Energy bound on tensile stress from island coalescence

Neighbouring islands in a growing metal film can lower their surface energy by stretching until their side walls meet. Each pair of free walls then becomes one grain boundary, and the stretched film is left in tension. The energy released by the walls limits the elastic energy that can be stored, and so limits the stress. The derivation below finds that limit. At each "Predict" prompt, cover the lines that follow and write down your answer first.

1. Premises and conventions

Geometry. Each island is an upright column with a square cross-section of side L and height h, both measured in the unstrained state. The columns form a square array that fills the plane. Their centres stay fixed at spacing L + δ, so every gap has width δ before closure and zero width after it.

Elasticity. The islands are unstressed before closure. Afterwards each one is uniformly strained, and the strain is small enough for linear elasticity. Wall areas and volumes are evaluated with the unstrained L and h. Tensile strain and stress are positive.

Crystal. The metal is cubic, and every grain has a [001] axis along the film normal z. The grains may be rotated about z relative to one another. The stiffnesses C11 and C12 refer to the cube axes.

Support. The substrate is flat, rigid and at rest. The base of an island can slide on it during closure, and no shear traction remains on the base afterwards. The top face is free of traction.

Surfaces. γs is the free energy per unit area of one side wall facing the gap. γgb is the free energy per unit area of grain boundary, with the boundary area counted once. Both are constants, the same for all walls and boundaries. The energies of the top face and of the base are taken as unchanged by closure.

Thermodynamics. Closure takes place at constant temperature. No metal is deposited and no charge flows while it happens, and neither the medium in the gaps nor any other outside agent does work on the film.

2. From the gap to the strain

Predict: what in-plane strain does an island have once it has closed the gaps around it?

Each island must grow from side L to side L + δ, because the centres stay fixed. This holds along both in-plane directions, so

εx = εy = ε = δ/L.     (1)

The gap width δ is positive, so ε is positive and the islands are stretched. There is no shear strain.

3. From the strain to the stress

Take x and y along the in-plane cube axes of one grain. Hooke's law for a cubic crystal gives

σx = C11 εx + C12 εy + C12 εz,
σz = C12 εx + C12 εy + C11 εz.

Predict: is εz zero?

The top face carries no traction, and the stress is uniform, so σz = 0 throughout the grain. With εx = εy = ε this condition reads

2 C12 ε + C11 εz = 0,   hence   εz = −2 C12 ε/C11.     (2)

For positive C12 the stretched column becomes shorter. Put (2) into the expression for σx:

σx = (C11 + C12) ε − (2 C12²/C11) ε.

Exchanging x and y changes nothing, so σy has the same value. Call it σ. Then

σ = M ε,   M = C11 + C12 − 2 C12²/C11.     (3)

M is the biaxial modulus for this orientation. It can be factored as

M = (C11 − C12)(C11 + 2 C12)/C11.

A stable cubic crystal has C11 > C12 and C11 + 2 C12 > 0. Adding twice the first difference to the second sum gives 3 C11 > 0, so all three factors are positive and M is positive. A positive ε therefore produces a positive, tensile σ.

Predict: does the result change if a grain is rotated about z, so that its cube axes no longer run parallel to its walls?

It does not. The in-plane part of the strain is ε times the identity matrix, and a rotation about z leaves that matrix unchanged. The same holds for the in-plane stress, which is σ times the identity. All grains thus carry the same stress, and the tractions on the two sides of each boundary balance.

4. The stored elastic energy

Predict: is the energy per unit volume σ²/M or half of that?

Let the strain grow from zero to ε, and call its intermediate value e. The work per unit volume is the integral of σx dεx + σy dεy + σz dεz. The third term vanishes because σz = 0. The first two are equal, and each contributes M e de. Therefore

u = ∫ 2Me de from 0 to ε = M ε² = σ²/M.     (4)

The factor one half from linear loading is cancelled by the factor two from the two stretched directions.

There is a second route to the same energy. For a general εz, with εx = εy = ε, the quadratic elastic energy density is

u(εz) = (C11 + C12) ε² + 2 C12 ε εz + (1/2) C11 εz².

Setting its derivative with respect to εz to zero returns equation (2). Substitution then gives

u = (C11 + C12) ε² − 4 C12² ε²/C11 + 2 C12² ε²/C11 = M ε²,

in agreement with (4). Since C11 is positive, this stationary point is a minimum.

The unstrained volume of one grain is L²h, so its stored energy is

U = L² h σ²/M.     (5)

5. The surface energy released

Predict: how much free surface does one island lose, and how much grain boundary does it gain?

One island has four side walls of area Lh. It loses free surface of area 4Lh. Each new boundary is shared by two grains, so the boundary area belonging to one grain is half of 4Lh, namely 2Lh.

The sharing can be checked by counting. A block of n × n grains contains n(n − 1) internal boundaries perpendicular to x and the same number perpendicular to y. The number per grain is

2n(n − 1)/n² = 2(1 − 1/n),

which tends to two when n grows without limit.

The surface energy released per grain is therefore

G = 4Lhγs − 2Lhγgb = 2Lh(2γs − γgb).     (6)

The combination

w = 2γs − γgb     (7)

is the energy released per unit area of boundary formed: two free walls disappear and one boundary takes their place.

6. The energy balance

Predict: must all the released energy become elastic energy?

At constant temperature, a system that receives no work cannot increase its free energy. This is the second law in the form that applies to the premises of section 1. The free energy of one grain changes by U − G. Let D be the energy dissipated per grain, for example by sliding at the base. Then

D = G − U ≥ 0.     (8)

Insert (5), (6) and (7):

L² h σ²/M ≤ 2Lhw.

Divide by the positive quantity L²h and multiply by the positive quantity M:

σ² ≤ 2Mw/L.     (9)

If w is negative, no real stress satisfies (9), and closure is forbidden. If w is zero or positive, the square root gives

σ ≤ σmax = [2(2γs − γgb)M/L]^(1/2).     (10)

This is the energy bound on the coalescence stress.

The bound is reached when D = 0, that is, when all the released surface energy is stored elastically. For w > 0, suppose instead that a fraction q = D/G is dissipated. Then U = (1 − q)G, and the same algebra gives

σ = σmax (1 − q)^(1/2).     (11)

7. Reading the result

Predict: what happens to the bound if the film is twice as thick?

Nothing changes, provided L, M, γs and γgb stay the same. The stored energy is proportional to h because the strained volume is. The released energy is proportional to h because the wall area is. The height cancels between (5) and (6).

Predict: what happens if the grains are four times as wide?

The bound falls to one half, because σmax is proportional to L^(−1/2). Wider columns have less wall area per unit volume, so less surface energy is available to strain each unit of volume.

The bound on stress is also a bound on the gap. From (1) and (3), δ = Lσ/M, so

δ ≤ δmax = L σmax/M = [2(2γs − γgb)L/M]^(1/2).     (12)

A gap wider than δmax cannot close under the stated premises, since the stretching would cost more energy than the walls release. The widest closable gap increases as L^(1/2), while the corresponding strain δmax/L decreases as L^(−1/2).

8. Does the square shape matter?

Replace the squares by equal regular hexagons that tile the plane, and keep the other premises. Let P be the perimeter of one cross-section and A its area. The free wall area lost per grain is Ph, and the boundary area gained is Ph/2. The energy balance becomes

A h σ²/M ≤ P h γs − (P h/2) γgb = (P h/2) w,

so that

σ² ≤ (1/2)(P/A) M w.     (13)

For a square, P/A = 4/L, and (13) returns (9).

Predict: what length takes the place of L for a hexagon?

A regular hexagon of edge ℓ has P = 6ℓ and A = (3√3/2)ℓ². The distance between opposite edges is d = √3 ℓ. Hence

P/A = 4/(√3 ℓ) = 4/d.

The hexagonal array obeys (10) with L replaced by the distance d between opposite walls.

9. Numerical illustration: silver islands on glassy carbon

Consider a model silver contact layer whose square islands, of side L = 100 nm, merge on glassy carbon. The glassy carbon serves as the flat, rigid support of section 1. The [001] orientation of the grains is an assumption of the model.

The compiled room-temperature stiffnesses of silver listed by D. N. Blaschke are C11 = 123.99 GPa and C12 = 93.67 GPa. They are used here as isothermal values. The surface energies are assumed parameters: γs = 1.2 J/m² and γgb = 0.4 J/m².

Predict: which quantity should be calculated first?

Start with the modulus, since the orientation and the stiffnesses fix it. Equation (3) gives

M = 76.1 GPa.

Equation (7) gives the energy released per unit area of boundary:

w = 2γs − γgb = 2 J/m².

Equation (10) then gives the stress bound:

σmax = (2Mw/L)^(1/2) = 1.75 GPa.

The strain at the bound is σmax/M = 2.29 percent. By (12), the widest gap that can close is

δmax = 2.29 nm.

To check the balance, calculate the two energies per unit volume separately. The stored energy is σmax²/M = 40 J/cm³, and the released surface energy is 2w/L = 40 J/cm³. They agree, as the condition D = 0 requires. For this model, with its assumed orientation and surface energies, the tensile stress from coalescence cannot exceed 1.75 GPa.

The plot below shows the bound σmax for these silver islands as a function of their side L, with M = 76.1 GPa, γs = 1.2 J/m² and γgb = 0.4 J/m² held fixed. The bound falls steeply for narrow islands and more slowly for wide ones: from L = 100 nm to L = 400 nm it drops from 1.75 GPa to 0.873 GPa. Stresses above the curve would require more energy than the walls release.

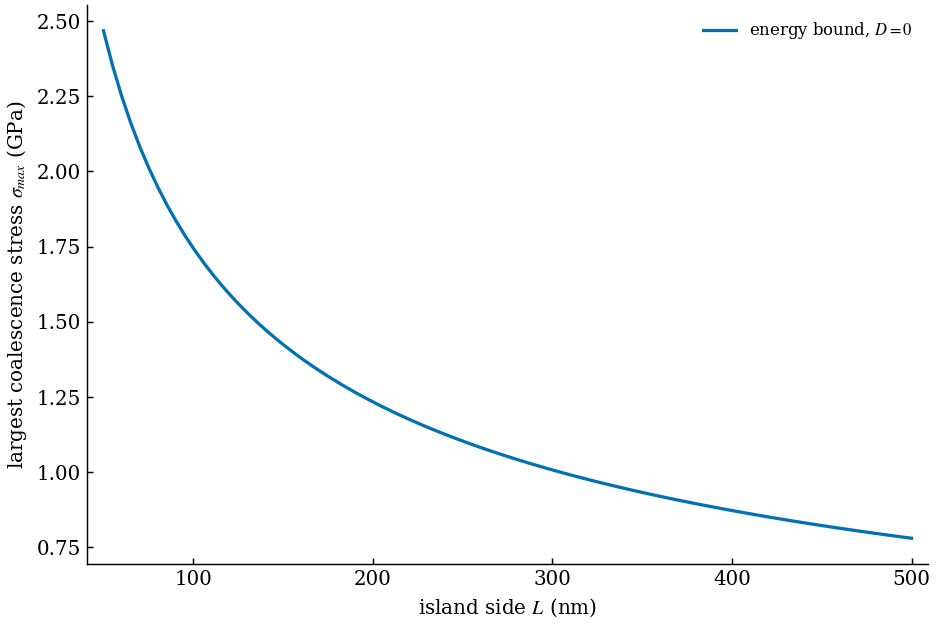

